Linear conductance of a quantum dot with discrete levels

Premises and conventions

A quantum dot is coupled by two tunnel barriers to a left reservoir L and a right reservoir R, both at temperature T. The dot has M single-particle levels with energies E_p, where p = 1, …, M and M is finite. Each level holds at most one electron; spin and any further internal index are included in p. A configuration is the list n = (n_1, …, n_M) with n_p = 0 or 1, and it contains N = Σ_p n_p electrons.

The following premises are used.

1. The energy of a configuration is Σ_p E_p n_p + U(N). The electrostatic part U(N) depends on the number of electrons and not on which levels they occupy.

2. The broadening of each level is small compared with the thermal energy, ħ(ΓL_p + ΓR_p) ≪ kT. Tunnelling is then treated to lowest order, as single-electron transitions that conserve energy between a sharp dot level and a reservoir state. Here ΓL_p and ΓR_p are the tunnel rates of level p through the left and right barriers. They are positive and taken as independent of energy and of N.

3. The state of the dot is described by the probabilities P(n). Coherent superpositions of configurations and transitions between levels inside the dot are left out.

4. Each reservoir stays in thermal equilibrium at its own electrochemical potential, μ_L or μ_R. Its occupation at energy ε is f(ε − μ_L) or f(ε − μ_R), with f(x) = 1/[1 + exp(x/kT)].

The elementary charge e is positive. The bias is defined by eV = μ_L − μ_R, and I is e times the net number of electrons per unit time passing from left to right. Reversing the signs of both V and I leaves the conductance G = I/V, taken in the limit V → 0, unchanged.

Energies are measured from the electrostatic potential of the dot, so that E_p and U(N) do not change with the bias. The reservoir potentials are then

μ_L = E_F + a eV,  μ_R = E_F − (1 − a) eV,  (1)

where the number a, between 0 and 1, describes how the bias divides between the two barriers.

Transition rates

Let n be a configuration with N electrons in which level p is occupied, and let n′ be the same configuration with level p emptied. The pair (n′, n) will be called a bond. The energy that an electron must bring to turn n′ into n is the difference of the two configuration energies,

ε_p(N) = E_p + U(N) − U(N − 1).  (2)

An electron enters from reservoir α = L or R at the rate Γα_p f(ε_p(N) − μ_α), because the reservoir state must be occupied. It leaves to reservoir α at the rate Γα_p [1 − f(ε_p(N) − μ_α)], because the reservoir state must be empty. The net flow of probability from n′ to n through barrier α is therefore

J_α = Γα_p { P(n′) f(ε_p(N) − μ_α) − P(n) [1 − f(ε_p(N) − μ_α)] }.  (3)

In the stationary state the total flow into every configuration, summed over its bonds and over both barriers, is zero.

Equilibrium

At V = 0 the dot exchanges electrons with reservoirs at the common potential E_F. The stationary distribution is the grand canonical one,

Peq(n) = (1/Z) exp{ −[Σ_p E_p n_p + U(N) − N E_F]/kT },  (4)

where Z normalises the sum over n to 1. To verify this, write f for f(ε_p(N) − E_F). Equations (2) and (4) give

Peq(n)/Peq(n′) = exp{ −[ε_p(N) − E_F]/kT } = f/(1 − f),

and hence

Peq(n′) f = Peq(n) (1 − f).  (5)

With (5), the flow (3) vanishes on each bond and through each barrier separately. This is detailed balance.

First order in the bias

For a small bias, write

P(n) = Peq(n) [1 + (eV/kT) Ψ(n)],  (6)

with Ψ(n) to be found to zeroth order in V. Normalisation requires Σ_n Peq(n) Ψ(n) = 0.

Let δμ_α = μ_α − E_F. Since df/dx = −f(1 − f)/kT, the reservoir occupation changes to

f(ε_p(N) − μ_α) = f + (δμ_α/kT) f(1 − f)

to first order. Insert this and (6) into (3). The zeroth-order terms cancel by (5). The first-order terms are

J_α = (Γα_p/kT) { eV [Peq(n′) f Ψ(n′) − Peq(n)(1 − f) Ψ(n)] + δμ_α f(1 − f) [Peq(n′) + Peq(n)] }.

By (5), the first bracket equals Peq(n)(1 − f)[Ψ(n′) − Ψ(n)]. Also by (5), Peq(n′) + Peq(n) = Peq(n)/f. The two parts therefore share a common factor:

J_α = (Γα_p/kT) Peq(n)(1 − f) { δμ_α + eV [Ψ(n′) − Ψ(n)] }.  (7)

Stationarity is certainly satisfied if J_L + J_R = 0 on every bond. With (1) and (7) this condition reads

Ψ(n) − Ψ(n′) = [ΓL_p a − ΓR_p (1 − a)]/(ΓL_p + ΓR_p) = a − ΓR_p/(ΓL_p + ΓR_p).  (8)

The right-hand side depends on p alone. It does not depend on how the other levels are filled. All the conditions (8) can therefore be met together by

Ψ(n) = Ψ_0 + Σ_p n_p [a − ΓR_p/(ΓL_p + ΓR_p)],  (9)

where the constant Ψ_0 is fixed by normalisation.

This solution is unique. Let D(n) be the difference between two solutions for Ψ. The driving terms δμ_α cancel in the difference, and the total flow on a bond is proportional to K [D(n′) − D(n)], with K = (ΓL_p + ΓR_p) Peq(n)(1 − f) > 0. Multiply the net inflow into each configuration by its value of D and add over all configurations. A bond contributes to the inflow of n with a plus sign and to that of n′ with a minus sign, so that the sum is

−Σ_bonds K [D(n′) − D(n)]² = 0.

Every term must vanish, and D has the same value at both ends of each bond. Any configuration can be reached from any other by changing one occupation at a time, so D is constant. Normalisation makes that constant zero. The same argument shows that the stationary equations with normalisation are nonsingular at V = 0. Their coefficients are smooth in V, which justifies the expansion (6).

The conductance formula

Insert (8) into (7) for the left barrier, with δμ_L = a eV. The parameter a cancels:

J_L = (eV/kT) [ΓL_p ΓR_p/(ΓL_p + ΓR_p)] Peq(n)(1 − f).  (10)

Each unit of J_L carries one electron from the left reservoir into the dot. Since J_R = −J_L on each bond, the same current leaves through the right barrier. The current I is e times the sum of (10) over all bonds, which means over all p and all n with n_p = 1.

The configurations can be grouped by their electron number. Define

Peq(N) = the sum of Peq(n) over all n with N electrons,

Feq(E_p|N) = [the sum of Peq(n) over all n with N electrons and n_p = 1]/Peq(N).

The first is the probability of finding N electrons in equilibrium. The second is the conditional probability that level p is occupied when the dot holds N electrons. The factor 1 − f in (10) depends on p and N alone, so the sum over the remaining occupations gives Peq(N) Feq(E_p|N). Dividing I by V yields Beenakker's linear conductance,

G = (e²/kT) Σ_p Σ_N [ΓL_p ΓR_p/(ΓL_p + ΓR_p)] Peq(N) Feq(E_p|N) [1 − f(E_p + U(N) − U(N − 1) − E_F)],  (11)

with N running from 1 to M. No relation between kT, the level spacing and the charging energy has been used beyond the premises above.

Reduction to one level

Two further premises are now added. The levels are nondegenerate and ordered, E_1 < E_2 < …, with smallest spacing Δ ≫ kT. The increment U(N) − U(N − 1) does not decrease as N grows.

Let Ω(n) = Σ_p E_p n_p + U(N) − N E_F be the quantity in the exponent of (4). At fixed N its minimum is reached by filling the N lowest levels, and every other configuration with the same N lies at least Δ higher. Adding the Nth electron to the lowest configuration changes Ω by

δ_N = E_N + U(N) − U(N − 1) − E_F.  (12)

By the two premises, δ_(N+1) ≥ δ_N + Δ.

Consider one particular number N = k and tune the dot so that δ = δ_k satisfies |δ| < Δ. Let A be the lowest configuration with k − 1 electrons and B the lowest with k electrons. Then Ω(B) − Ω(A) = δ. Adding a further electron to B costs at least Δ + δ, and removing one from A costs at least Δ − δ. Further additions or removals raise Ω again. Every configuration other than A and B therefore lies at least Δ − |δ| above A or above B, and its probability is at most exp[−(Δ − |δ|)/kT]. In the limit kT/Δ → 0 at fixed δ/kT, these probabilities vanish and

Peq(B) → f(δ),  Peq(A) → 1 − f(δ).

It remains to find which terms of (11) survive. Adding Peq(n)(1 − f) to both sides of the product Peq(n′)(1 − f) and using (5) gives

[Peq(n) + Peq(n′)](1 − f) = Peq(n′) f + Peq(n′)(1 − f) = Peq(n′),

so that the weight of a bond in the conductance is

Peq(n)(1 − f) = Peq(n) Peq(n′)/[Peq(n) + Peq(n′)].  (13)

This weight is no larger than the smaller of the two probabilities. A bond contributes in the limit if both of its configurations retain a finite probability. The single bond of this kind joins A and B, which differ by the occupation of level k. Its weight is f(δ)[1 − f(δ)]. With ΓL and ΓR denoting the rates of level k,

G = (e²/kT) [ΓL ΓR/(ΓL + ΓR)] f(δ)[1 − f(δ)].

The Fermi factors combine as

f(δ)[1 − f(δ)] = 1/[exp(δ/2kT) + exp(−δ/2kT)]² = (1/4) cosh⁻²(δ/2kT),

and the single-level peak is

G = (e²/4kT) [ΓL ΓR/(ΓL + ΓR)] cosh⁻²(δ/2kT).  (14)

Height, width and area

The maximum lies at δ = 0, where the configurations A and B have equal probability:

G_max = (e²/4kT) ΓL ΓR/(ΓL + ΓR).  (15)

The height is proportional to 1/T when the rates do not depend on temperature. Half of the maximum is reached where cosh²(δ/2kT) = 2, which gives δ = ±2kT ln(1 + √2). The full width at half maximum is

W = 4 ln(1 + √2) kT = 3.53 kT.  (16)

The area follows from f(1 − f) = −kT df/dδ. The integral of f(1 − f) over all δ is kT, and hence

∫ G dδ = e² ΓL ΓR/(ΓL + ΓR).  (17)

Lowering the temperature makes the peak higher and narrower at constant area, as long as ħ(ΓL + ΓR) ≪ kT ≪ Δ.

Translation to gate voltage

Let a gate at voltage V_g act on the dot through

U(N) = N² e²/2C − N α_g e V_g,  (18)

where C is the total capacitance of the dot and α_g the dimensionless gate coupling. The increment is

U(N) − U(N − 1) = (N − 1/2) e²/C − α_g e V_g.

It grows by e²/C with each electron, as the reduction to one level requires. By (12), a change δV_g of the gate voltage shifts δ by −α_g e δV_g. The width of the peak on the gate axis is therefore W/(α_g e). The next peak occurs at δ_(k+1) = 0, which lies higher in gate voltage by (E_(k+1) − E_k + e²/C)/(α_g e).

Numerical illustration: a silicon nanowire transistor dot at 1 K

Take a model dot in the channel of a silicon nanowire transistor. All its parameters are assumed, and the results belong to this model. It has two nondegenerate levels with an assumed spacing Δ = 2 meV and an assumed charging energy e²/C = 10 meV. The assumed tunnel rates, equal for both levels, are ΓL = 2 × 10⁹ s⁻¹ and ΓR = 10⁹ s⁻¹. The assumed gate coupling is α_g = 0.2.

At T = 1 K the thermal energy is kT = 0.0862 meV. The two ratios required to be small are

ħ(ΓL + ΓR)/kT = 0.023,  kT/Δ = 0.043.

The combined rate is ΓL ΓR/(ΓL + ΓR) = 6.67 × 10⁸ s⁻¹. For the peak at which the first electron enters, (15) gives

G_max = 0.310 μS = 0.0080 e²/h.

The full sum (11), evaluated with both levels and with N = 1 and 2, agrees with this height to better than one part in a million.

The full width at half maximum is W = 0.304 meV, or 1.52 mV on the gate axis. The second peak lies 60.0 mV higher in gate voltage. At a gate voltage 1 mV away from the centre of the first peak, |δ| = 0.200 meV, and (14) gives G = 0.101 μS, which is 0.326 of the maximum.

Lowering the temperature makes the single-level peak (14) higher and narrower at constant area, as the plot of G against the gate voltage δV_g from the centre of the first peak shows for three temperatures, with ΓL, ΓR and α_g held at the values above. Between 2 K and 1 K the height doubles and the full width at half maximum is halved.

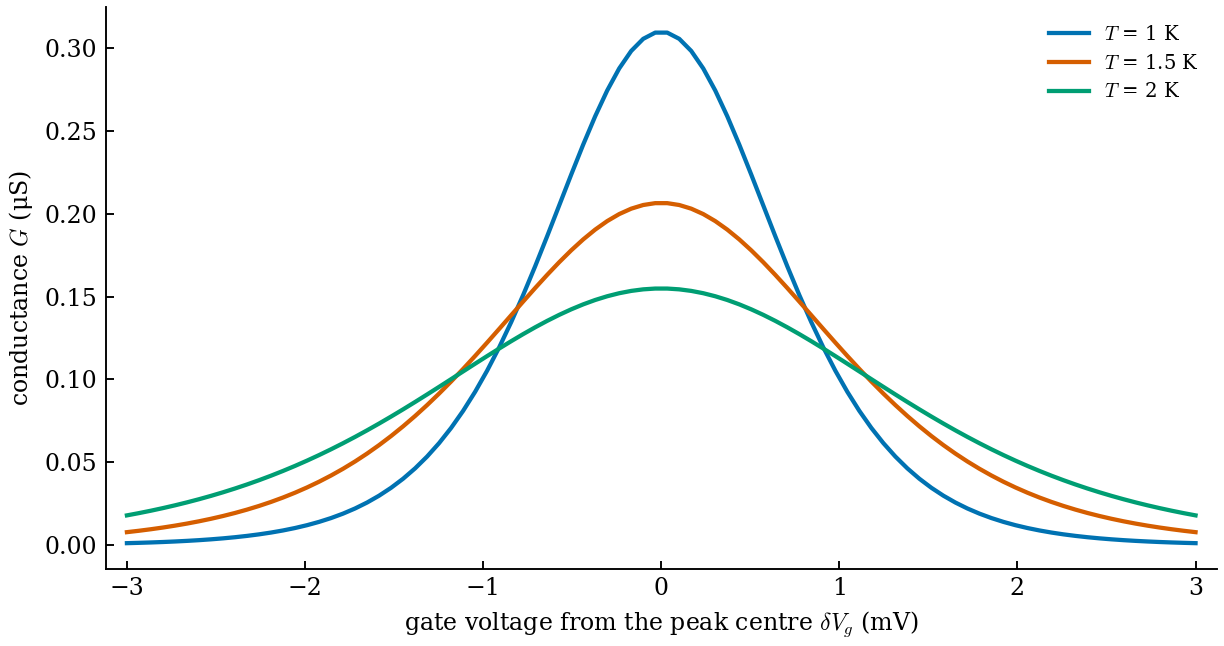

